Pressure and concentration standard states: dropping the ideal-gas assumption

Where the assumption enters

Let c be number density, k Boltzmann's constant, and p° and c° the standard pressure and density. Assume p = ckT. The molar volume is then RT/p, so at fixed temperature the enthalpy is constant and

S(p₂) − S(p₁) = −R ln(p₂/p₁).

Hence S(1 bar) = S(1 atm) + 0.1094 J/(K mol). The assumption enters again in assigning the pressure c°kT to the state c°:

G(c°) − G(p°) = RT ln(c°kT/p°).

This is 7.93 kJ/mol for 1 atm to 1 mol/L at 298.15 K. Summing with stoichiometric coefficients νᵢ (products positive, sum Δν) and using ΔG° = −RT ln K gives

Kc = Kp [p°/(c°kT)]^Δν.  (1)

Predict: which energy does the van 't Hoff slope of Kc give?

The internal energy ΔU° = ΔH° − ΔνRT, because

d ln Kc/dT = ΔH°/(RT²) − Δν/T = ΔU°/(RT²).

Dropping the assumption

Model H (species 1) and H₂ (species 2) as classical hard spheres of diameters dᵢ, with no attraction beyond the bond that defines H₂. Truncated after pair terms, the virial expansion of the Helmholtz energy per volume is

f = f(ideal) + kT Σᵢⱼ Bᵢⱼcᵢcⱼ.

For pair potentials uᵢⱼ, infinite below dᵢⱼ = (dᵢ + dⱼ)/2 and zero beyond,

Bᵢⱼ = 2π ∫₀^∞ [1 − exp(−uᵢⱼ/(kT))] r² dr = 2πdᵢⱼ³/3.

Differentiating f with respect to cᵢ gives the chemical potential per particle, with μᵢ° that of the ideal gas at c°:

μᵢ = μᵢ° + kT ln(cᵢ/c°) + 2kT Σⱼ Bᵢⱼcⱼ.

With total density c and mole fractions yᵢ, the pressure is

p = Σᵢ cᵢμᵢ − f = ZckT, where Z = 1 + Bc and B = Σᵢⱼ Bᵢⱼyᵢyⱼ.

Predict: does equation (1) change?

No. We keep ideal gases as the standard states, so Kp and Kc contain no Bᵢⱼ. What changes are the equilibrium quotients Qc = Πᵢ(cᵢ/c°)^νᵢ and Qp = Πᵢ(yᵢp/p°)^νᵢ. Since yᵢp = ZcᵢkT,

Qc = Qp [p°/(Zc°kT)]^Δν.  (2)

To first order, the relative correction to the conversion factor is therefore −ΔνBc.

For H₂ = 2 H, Δν = 1, and the equilibrium condition 2μ₁ = μ₂ gives

ln(Qc/Kc) = −2Dc, where D = y₁(2B₁₁ − B₁₂) + y₂(2B₁₂ − B₂₂).

Dividing (2) by (1) gives Qp/Kp = ZQc/Kc, so to first order

ln(Qp/Kp) = (B − 2D)c.

The size of the correction

Take T = 3000 K, p = p° = 1 bar and c° = 1 molecule per cm³. Equation (1) gives Kc/Kp = 2.41 × 10¹⁸, so an assumed Kp = 0.025 means Kc = 6.04 × 10¹⁶.

First-order corrections can be evaluated at the ideal density and composition: c = p/(kT) = 2.41 × 10¹⁸ cm⁻³, and y₁²/(1 − y₁) = Kp p°/p gives y₁ = 0.146. Assumed diameters d₁ = 0.2 nm and d₂ = 0.3 nm give B = 0.0498 nm³ and D = 0.00772 nm³.

Predict: do Qc and Qp shift in the same direction?

With these assumed diameters and this composition they do not:

ln(Qc/Kc) = −3.73 × 10⁻⁵, while ln(Qp/Kp) = 8.29 × 10⁻⁵.

Two atoms exclude more volume than one molecule (D > 0), which lowers Qc. But B > 2D, so the factor Z outweighs this and raises Qp. The model's conversion factor Qc/Qp lies below the ideal Kc/Kp by the fraction Bc = 1.20 × 10⁻⁴.

The first-order correction ln(Q/K) is plotted for both standard states against Kp, which takes the gas from almost pure H₂ on the left to almost pure H on the right, with T = 3000 K, p = 1 bar, d₁ = 0.2 nm and d₂ = 0.3 nm held fixed. Both corrections shrink in magnitude as the gas dissociates, but with these diameters they keep opposite signs throughout. The gap between the curves is Bc.

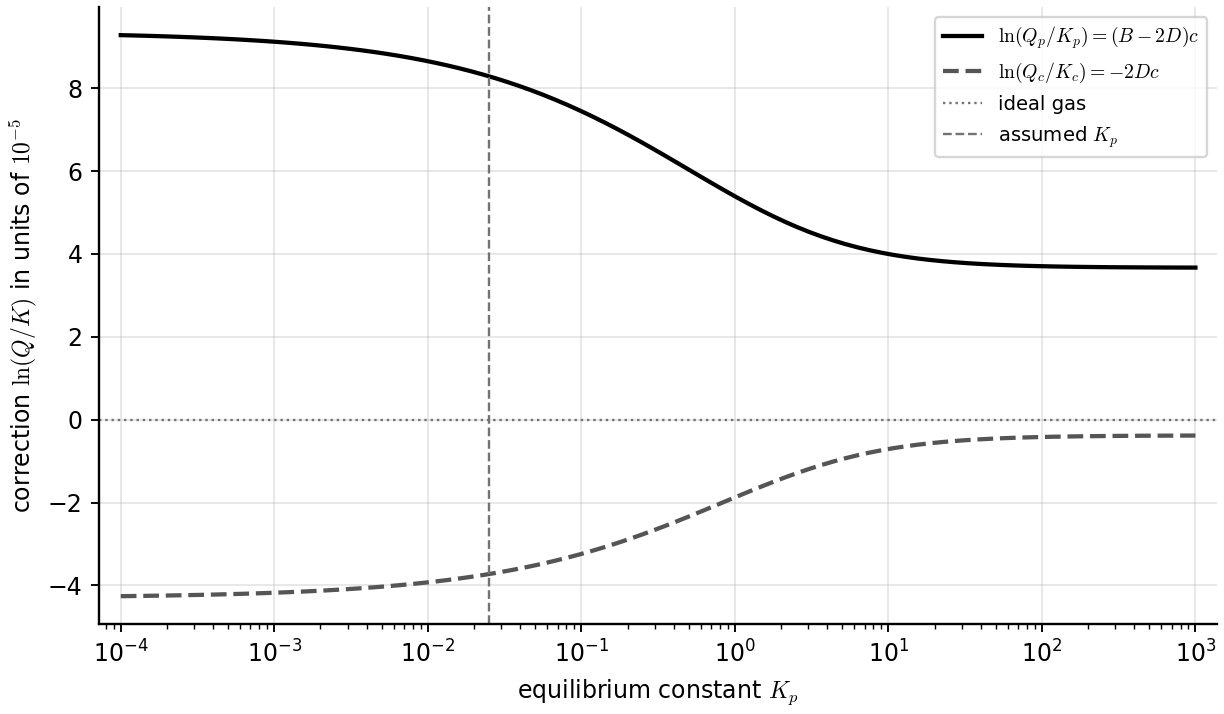

